# Appendix A. Inferring the $r_{12}$ coefficient of a two-term Hylleraas function and its limit at large nuclear charge

## A.1 Model and data

Two electrons in a spin singlet move about a fixed point nucleus of charge $Z\ge 1$. In Hartree atomic units (lengths in bohr, energies in hartree) the nonrelativistic Hamiltonian is

$$
\hat H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}} . \tag{A1}
$$

With the Hylleraas coordinates $s=r_1+r_2$, $t=r_1-r_2$ and $u=r_{12}$, the spatial wavefunction is taken to be

$$
\psi=e^{-ks/2}\,(1+cku),\qquad k>0,\quad c\ge 0 . \tag{A2}
$$

Its orbital exponent is $\zeta=k/2$ and its $r_{12}$ coefficient is $b=ck$, so that $\psi=e^{-\zeta(r_1+r_2)}(1+b\,r_{12})$. All results below refer to this Hamiltonian and this family of functions.

A calculation has minimised the energy within the family for six charges, beginning with H⁻ and Li⁺. It does not report $k$ or $c$. It reports the two normalised expectation values

$$
X=\Big\langle \frac1{r_1}+\frac1{r_2}\Big\rangle,\qquad Y=\Big\langle\frac1{r_{12}}\Big\rangle .
$$

The values in Table A1 were made for this exercise and rounded to five decimals, so each carries an error of at most $\varepsilon$ = 0.000005 bohr⁻¹. The problem is to infer $\zeta$ and $b$ for each charge, to infer the limit $b_\infty$ of $b$ as $Z\to\infty$, and to bound the errors that the rounding passes on to these quantities.

**Table A1.** Data, in bohr⁻¹.

| $Z$ | $X$ | $Y$ |
|---|---|---|
| 1 | 1.39068 | 0.37311 |
| 3 | 5.37625 | 1.59244 |
| 6 | 11.37525 | 3.46179 |
| 12 | 23.37505 | 7.20955 |
| 24 | 47.37501 | 14.70858 |
| 48 | 95.37500 | 29.70814 |

## A.2 The forward problem in closed form

For an integrand that depends on the three distances and is even in $t$, the volume element $8\pi^2r_1r_2u\,dr_1\,dr_2\,du$ becomes $2\pi^2u(s^2-t^2)\,ds\,du\,dt$ on the region $0\le t\le u\le s$. The function (A2) is $\varphi=e^{-s/2}(1+cu)$ with every length multiplied by $k$. Potential terms therefore scale as $k$ and the kinetic term as $k^2$, while a common factor $2\pi^2k^{-6}$ cancels against the norm. It is thus sufficient to integrate with $\varphi$. Write

$$
[f]=\int_0^\infty ds\int_0^s du\int_0^u dt\;f .
$$

Integration over $t$, then $u$, then $s$ gives, for integer $n\ge-1$,

$$
A_n=\big[e^{-s}u^{n+1}(s^2-t^2)\big]=(n+5)!\left(\frac1{n+3}-\frac1{3(n+5)}\right),
$$

$$
B_n=\big[e^{-s}s\,u^{n+1}\big]=\frac{(n+4)!}{n+3}.
$$

The values needed are $A_{-1}=10$, $A_0=32$, $A_1=140$, $A_2=768$, and $B_0=8$, $B_1=30$, $B_2=144$.

The norm has the weight $u(s^2-t^2)$. Since $1/r_1+1/r_2=4s/(s^2-t^2)$, the nuclear attraction has the weight $4su$, and the electron repulsion has the weight $s^2-t^2$. Expanding $(1+cu)^2$ gives the three integrals, in that order:

$$
\begin{aligned}
N&=A_0+2cA_1+c^2A_2=32+280c+768c^2,\\
P&=4(B_0+2cB_1+c^2B_2)=4(8+60c+144c^2),\\
Q&=A_{-1}+2cA_0+c^2A_1=10+64c+140c^2 .
\end{aligned} \tag{A3}
$$

After an integration by parts the kinetic energy density is $\tfrac12(|\nabla_1\varphi|^2+|\nabla_2\varphi|^2)$. Let $\hat{\mathbf u}$ be the unit vector along $\mathbf r_1-\mathbf r_2$, and let the subscripts $s$ and $u$ denote partial derivatives. Then $\nabla_1\varphi=\varphi_s\hat{\mathbf r}_1+\varphi_u\hat{\mathbf u}$ and $\nabla_2\varphi=\varphi_s\hat{\mathbf r}_2-\varphi_u\hat{\mathbf u}$. The law of cosines gives

$$
\hat{\mathbf u}\cdot(\hat{\mathbf r}_1-\hat{\mathbf r}_2)=\frac{2s(u^2-t^2)}{u(s^2-t^2)},
$$

so the kinetic integral is

$$
M=\big[u(s^2-t^2)(\varphi_s^2+\varphi_u^2)+2s(u^2-t^2)\varphi_s\varphi_u\big].
$$

With $\varphi_s=-\varphi/2$ and $\varphi_u=c\,e^{-s/2}$, this is

$$
M=\tfrac14N+c^2A_0-\tfrac23c\,(B_1+cB_2)=8+50c+128c^2 . \tag{A4}
$$

The two reported quantities and the energy are now

$$
X=\frac{kP}{N},\qquad Y=\frac{kQ}{N},\qquad E=\frac{k^2M-kL}{N}, \tag{A5}
$$

where

$$
L=ZP-Q=4Z(8+60c+144c^2)-(10+64c+140c^2).
$$

For $Z\ge1$ and $c\ge0$ one has $L\ge22+176c+436c^2>0$. At fixed $c$ the energy is a parabola in $k$ whose minimum lies at positive $k$:

$$
k=\frac{L}{2M},\qquad E=-\frac{L^2}{4MN}. \tag{A6}
$$

## A.3 Inversion

The inversion uses the first two relations of (A5) and makes no use of the energy being minimal. The scale $k$ cancels from the ratio

$$
R=\frac YX=\frac QP .
$$

With a prime denoting $d/dc$, (A3) gives

$$
R'=-\frac{32J}{P^2},\qquad J=11+80c+102c^2 . \tag{A7}
$$

Thus $R$ decreases strictly on $c\ge0$, from $5/16$ at $c=0$ towards $35/144$ as $c\to\infty$. A pair of data with $X>0$ and $35/144<R\le5/16$ belongs to a single function of the form (A2), and a pair outside this range belongs to none.

The condition $RP=Q$ is the quadratic equation

$$
(288R-70)\,c^2+2(60R-16)\,c-(5-16R)=0 .
$$

Inside the range its leading coefficient is positive and its constant term is negative, so its roots have opposite signs. The positive root, and the parameters that follow from it, are

$$
c=\frac{5-16R}{60R-16+\sqrt{(60R-16)^2+(288R-70)(5-16R)}},\qquad k=\frac{XN}{P},\qquad b=ck, \tag{A8}
$$

with $N$ and $P$ evaluated at this $c$. All six ratios from Table A1 lie inside the range. Table A2 lists the inferred parameters together with the error bounds derived in Section A.4.

**Table A2.** Inferred parameters. $R$ and $c$ are pure numbers; $\zeta$, $b$ and their bounds are in bohr⁻¹.

| $Z$ | $R$ | $c$ | $\zeta$ | $\Delta\zeta$ | $b$ | $\Delta b$ |
|---|---|---|---|---|---|---|
| 1 | 0.268293 | 0.298811 | 0.825744 | 0.000019 | 0.493483 | 0.000140 |
| 3 | 0.296199 | 0.058710 | 2.856438 | 0.000016 | 0.335402 | 0.000033 |
| 6 | 0.304326 | 0.026248 | 5.861385 | 0.000015 | 0.307698 | 0.000025 |
| 12 | 0.308429 | 0.012417 | 11.862922 | 0.000015 | 0.294606 | 0.000022 |
| 24 | 0.310471 | 0.006040 | 23.863453 | 0.000015 | 0.288285 | 0.000020 |
| 48 | 0.311488 | 0.002979 | 47.863643 | 0.000015 | 0.285157 | 0.000020 |

For H⁻ the exponent is 0.826 bohr⁻¹ and the $r_{12}$ coefficient is 0.493 bohr⁻¹. Inserted in (A5), these parameters give $E$ = −0.5088 hartree. By the Hunziker–van Winter–Zhislin theorem the continuous spectrum for $Z=1$ begins at $-1/2$, the energy of a hydrogen atom and a distant electron at rest. The inferred energy lies below this threshold, so the variational principle shows that H⁻ is bound. The errors of the data do not affect this conclusion, because the inferred parameters define an admissible trial function whatever those errors are.

## A.4 Propagation of the errors

Let the data have errors $\delta X$ and $\delta Y$, and work to first order in them. The error of the ratio is $\delta R=(\delta Y-R\,\delta X)/X$, and (A7) converts it to

$$
\delta c=-\frac{P^2}{32JX}\,(\delta Y-R\,\delta X). \tag{A9}
$$

The scale $k=XN/P$ depends on the data directly through $X$ and indirectly through $c$. From (A3),

$$
\Big(\frac NP\Big)'=\frac{256\,(5+48c+90c^2)}{P^2},
$$

and therefore

$$
\delta k=\Big(\frac NP+UR\Big)\delta X-U\,\delta Y,\qquad U=\frac{8\,(5+48c+90c^2)}{J}. \tag{A10}
$$

Substituting (A9) and (A10) in $\delta b=k\,\delta c+c\,\delta k$, and using $k/X=N/P$, gives

$$
\delta b=\Big(\frac{cN}{P}+SR\Big)\delta X-S\,\delta Y,\qquad S=\frac{NP}{32J}+cU. \tag{A11}
$$

The quantities $U$ and $S$ are positive. Under the conditions $|\delta X|\le\varepsilon$ and $|\delta Y|\le\varepsilon$, the largest errors therefore occur for $\delta X=-\delta Y=\pm\varepsilon$. The first-order bounds, denoted by $\Delta$, are

$$
\Delta\zeta=\frac\varepsilon2\Big(\frac NP+U(1+R)\Big),\qquad \Delta b=\varepsilon\Big(\frac{cN}{P}+S(1+R)\Big). \tag{A12}
$$

The linearisation can be checked on H⁻, which has the largest $\Delta b$ in Table A2. Repeating the inversion (A8) with $X+\varepsilon$ and $Y-\varepsilon$ raises $b$ by 0.0001399 bohr⁻¹, against 0.0001399 bohr⁻¹ from (A12).

At large charge $c\to0$ and $k/(2Z)\to1$, as Section A.6 shows. Then $S\to32/11$ and $R\to5/16$, and (A12) becomes

$$
\Delta b\to\frac{42}{11}\,\varepsilon . \tag{A13}
$$

Data with a fixed number of decimals thus determine $b$ with an error bound that stays finite as $Z\to\infty$.

Data with a fixed relative error behave differently. If $|\delta X|\le\eta X$ and $|\delta Y|\le\eta Y$, then (A11) with $X\simeq2Z$ and $Y\simeq5Z/8$ gives, to leading order in $Z$,

$$
\Delta b\simeq\frac{40}{11}\,Z\eta . \tag{A14}
$$

The growth with $Z$ can be traced to an identity that follows from (A3) and (A5):

$$
\tfrac5{16}X-Y=\frac{11+40c}{N}\,b .
$$

The coefficient $b$ is carried by a difference that stays finite between two terms that each grow in proportion to $Z$.

## A.5 Extrapolation to infinite charge

The extrapolation rests on the form

$$
b(Z)=b_\infty+\frac{b_1}{Z}+\frac{b_2}{Z^2}+O(Z^{-3}), \tag{A15}
$$

which is proved in Section A.6. Here its coefficients are unknowns to be found from Table A2. From $Z=3$ onwards the charges double from row to row, and two neighbouring rows eliminate the term in $1/Z$:

$$
\tilde b(Z)=2b(2Z)-b(Z)=b_\infty-\frac{b_2}{2Z^2}+O(Z^{-3}). \tag{A16}
$$

The rounding errors of different rows can take either sign. The bound on a linear combination of rows is therefore the sum of the separate bounds, each multiplied by the modulus of its weight. For (A16) this gives $\Delta\tilde b=2\Delta b(2Z)+\Delta b(Z)$.

**Table A3.** Two-point extrapolations, in bohr⁻¹.

| $Z$, $2Z$ | $\tilde b$ | $\Delta\tilde b$ |
|---|---|---|
| 3, 6 | 0.279993 | 0.000082 |
| 6, 12 | 0.281515 | 0.000068 |
| 12, 24 | 0.281963 | 0.000062 |
| 24, 48 | 0.282030 | 0.000060 |

The first two entries differ by more than the sum of their bounds. Rounding cannot account for this difference, so the data show that $b$ is not linear in $1/Z$.

Three neighbouring rows determine all three coefficients of (A15). Solving the three linear equations, with the remainder omitted, gives the estimates

$$
\begin{aligned}
\hat b_\infty&=\tfrac13\big(b(Z)-6b(2Z)+8b(4Z)\big),\\
\hat b_1&=Z\big(-2b(Z)+10b(2Z)-8b(4Z)\big),\\
\hat b_2&=\tfrac83Z^2\big(b(Z)-3b(2Z)+2b(4Z)\big).
\end{aligned} \tag{A17}
$$

The omitted remainder causes truncation errors of order $Z^{-3}$, $Z^{-2}$ and $Z^{-1}$, respectively. If the three rows have a common bound $\Delta b$, the moduli of the weights add up to rounding bounds of $5\Delta b$, $20Z\Delta b$ and $16Z^2\Delta b$. Moving to larger charges thus reduces the truncation error of the limit without increasing the amplification of its rounding error, whereas the amplification grows for the other two coefficients.

With the rows $Z=12$, $24$ and $48$, and with the separate bounds of Table A2, the results in atomic units are

- $\hat b_\infty$ = 0.28205 ± 0.00010,
- $\hat b_1$ = 0.1485 ± 0.0048,
- $\hat b_2$ = 0.026 ± 0.047.

Each ± gives the first-order bound on the effect of rounding and does not include the truncation error.

## A.6 Comparison with the variational solution

The inferred values can be tested against the condition that the energy is minimal, which has not entered the inversion. Differentiating the energy in (A6) with respect to $c$ gives

$$
E'=-\frac{L\,\big(2L'MN-L\,(MN)'\big)}{4(MN)^2}=\frac{16L}{(MN)^2}\,\big(Zg-h\big), \tag{A18}
$$

where the terms in $c^5$ have cancelled and

$$
\begin{aligned}
g&=\tfrac1{64}\big(P\,(MN)'-2P'MN\big)=g_1c+g_2c^2+g_3c^3+g_4c^4,\\
h&=\tfrac1{64}\big(Q\,(MN)'-2Q'MN\big)=h_0+h_1c+h_2c^2+h_3c^3+h_4c^4 .
\end{aligned}
$$

By (A3) and (A4), the coefficients are the integers $g_1$ = 624, $g_2$ = 7680, $g_3$ = 38688, $g_4$ = 69120 and $h_0$ = 88, $h_1$ = 1495, $h_2$ = 9600, $h_3$ = 29630, $h_4$ = 34208.

For $Z\ge1$ the polynomial $Zg-h$ has a negative constant term and positive coefficients of $c^3$ and $c^4$. Whenever its coefficient of $c$ is positive, so is that of $c^2$. The coefficients therefore change sign once, and by Descartes' rule there is a single positive root. Since $L>0$, the derivative $E'$ passes there from negative to positive values, and the root is the minimum on $c\ge0$.

Table A1 was made by evaluating (A5) at this root, with $k$ from (A6), and rounding. All twelve inferred values of $\zeta$ and $b$ agree with these underlying values within the bounds (A12). 

For large charge put $\lambda=1/Z$, so that the condition reads $g(c)=\lambda h(c)$. Because $g(0)=0$ and $g'(0)=g_1\ne0$, the implicit function theorem gives a root that is analytic near $\lambda=0$,

$$
c=c_1\lambda+c_2\lambda^2+c_3\lambda^3+\dots
$$

Equating powers of $\lambda$ yields

$$
\begin{aligned}
g_1c_1&=h_0,\\
g_1c_2&=h_1c_1-g_2c_1^2,\\
g_1c_3&=h_1c_2+h_2c_1^2-2g_2c_1c_2-g_3c_1^3 .
\end{aligned}
$$

Hence $c_1=11/78$. This is positive, so the analytic root is the minimum found above. The scale follows from (A6). Through second order in $c$ and $\lambda$ together,

$$
\frac{k}{2Z}=\frac{P-\lambda Q}{4M}=1+\tfrac54c-\tfrac{93}{16}c^2-\lambda\Big(\tfrac5{16}+\tfrac3{64}c\Big)+\dots=1+\kappa_1\lambda+\kappa_2\lambda^2+\dots,
$$

with

$$
\kappa_1=\tfrac54c_1-\tfrac5{16},\qquad \kappa_2=\tfrac54c_2-\tfrac{93}{16}c_1^2-\tfrac3{64}c_1 .
$$

Thus $c\to0$ and $k/(2Z)\to1$, as used in Section A.4. The product $b=2\,(c/\lambda)\,\big(k/(2Z)\big)$ is analytic in $\lambda$, which proves (A15), and its coefficients are

$$
b_\infty=2c_1=\frac{11}{39},\qquad b_1=2(c_2+\kappa_1c_1),\qquad b_2=2(c_3+\kappa_1c_2+\kappa_2c_1). \tag{A19}
$$

Numerically, $b_\infty$ = 0.28205, $b_1$ = 0.1478 and $b_2$ = 0.0369. Each of the three estimates of Section A.5 agrees with its value here within its rounding bound. The bound on $\hat b_2$ is larger than $b_2$ itself, so at five decimals the three largest charges fix the limit and the slope but leave the curvature poorly determined.

With $b_2$ known, the two sources of error in Table A3 can be compared. The leading truncation error $b_2/(2Z^2)$ is 0.000128 bohr⁻¹ for the pair 12, 24, which exceeds the rounding bound of that pair. For the pair 24, 48 it is 0.000032 bohr⁻¹, which is below the rounding bound.

For data with a fixed relative error the two sources compete. By (A14) and (A16), the sum of their leading terms for the pair $Z$, $2Z$ is

$$
\frac{b_2}{2Z^2}+\frac{200}{11}\,\eta Z,
$$

and this sum is least at

$$
Z_*=\Big(\frac{11\,b_2}{200\,\eta}\Big)^{1/3}. \tag{A20}
$$

For an assumed relative error $\eta$ = 0.000001, the best choice for the lower charge of the pair is about 13. Beyond that charge the growth of the rounding bound outweighs the gain in truncation error.

## A.7 Consequences for the energy and the cusp

The sensitivity of the energy to $b$ at large charge follows by writing (A6) as

$$
E=-Z^2\,\frac{P^2}{4MN}\Big(1-\frac{Q}{ZP}\Big)^2 ,
$$

and using the expansions

$$
\frac{P^2}{4MN}=1-\tfrac{39}{16}c^2+O(c^3),\qquad \frac QP=\tfrac5{16}-\tfrac{11}{32}c+O(c^2).
$$

At fixed $b$, with the scale given by (A6), one has $c=b/(2Z)+O(Z^{-2})$. Therefore

$$
E=-Z^2+\tfrac58Z-\tfrac{25}{256}-\tfrac{11}{32}b+\tfrac{39}{64}b^2+O(Z^{-1}). \tag{A21}
$$

The minimum of the terms in $b$ lies at $11/39$, in agreement with (A19). In the limit $Z\to\infty$ the excess over the minimal energy is

$$
E-E_{\min}=\tfrac{39}{64}\,(b-b_\infty)^2 . \tag{A22}
$$

An error in an energy datum consequently passes into $b$ through a square root. An energy known to lie within $\varepsilon_E$ of the minimum confines $b$ to the interval $|b-b_\infty|\le8\sqrt{\varepsilon_E/39}$. With $\varepsilon_E$ = 0.000005 hartree, which corresponds to the five decimals of Table A1, the half-width is 0.0029 bohr⁻¹. This is about 150 times the bound (A13) obtained from $X$ and $Y$, whose ratio changes at first order in $c$.

Kato's cusp condition requires of a singlet eigenfunction of (A1) that, where the electrons meet away from the nucleus, the spherically averaged derivative with respect to $r_{12}$ equal one half of the wavefunction. At a fixed midpoint of the two electrons, $s$ changes at second order in $u$. For the function (A2) the ratio of that derivative to the function is therefore $b$, and the cusp condition would require $b=1/2$.

The variational $b$ falls steadily away from this cusp value as the charge grows, from 0.493 bohr⁻¹ at $Z=1$ towards $b_\infty$ = 0.282 bohr⁻¹. The figure shows it against $Z$ on a logarithmic axis, together with the inferred values of Table A2, which lie on the curve and whose error bounds are too small to be seen. The series (A15) with the coefficients (A19), cut off after the term in $1/Z$ or in $1/Z^2$, departs visibly from the full solution only at the smallest charges.

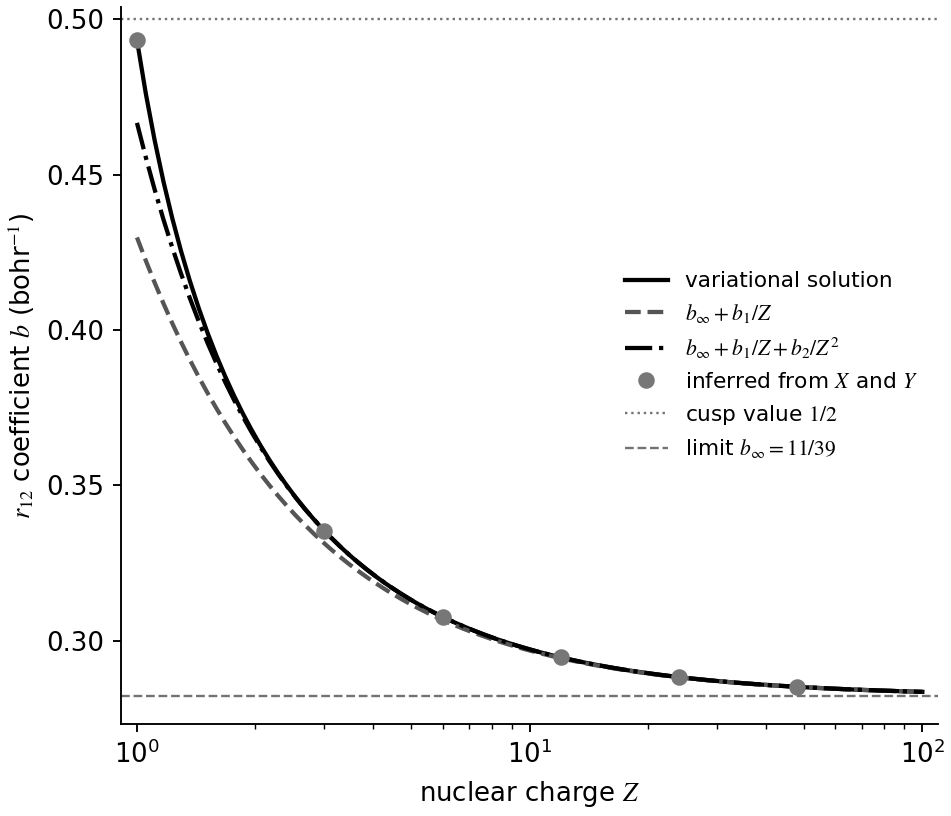

The inferred limit falls short of $1/2$ by 0.2179 bohr⁻¹, more than a thousand times its rounding bound. Minimising the energy within the two-term family thus does not produce the cusp as $Z\to\infty$. By (A22), imposing $b=1/2$ in place of $11/39$ raises the energy in that limit by $\tfrac{39}{64}\big(\tfrac{17}{78}\big)^2$ hartree, or 0.0289 hartree.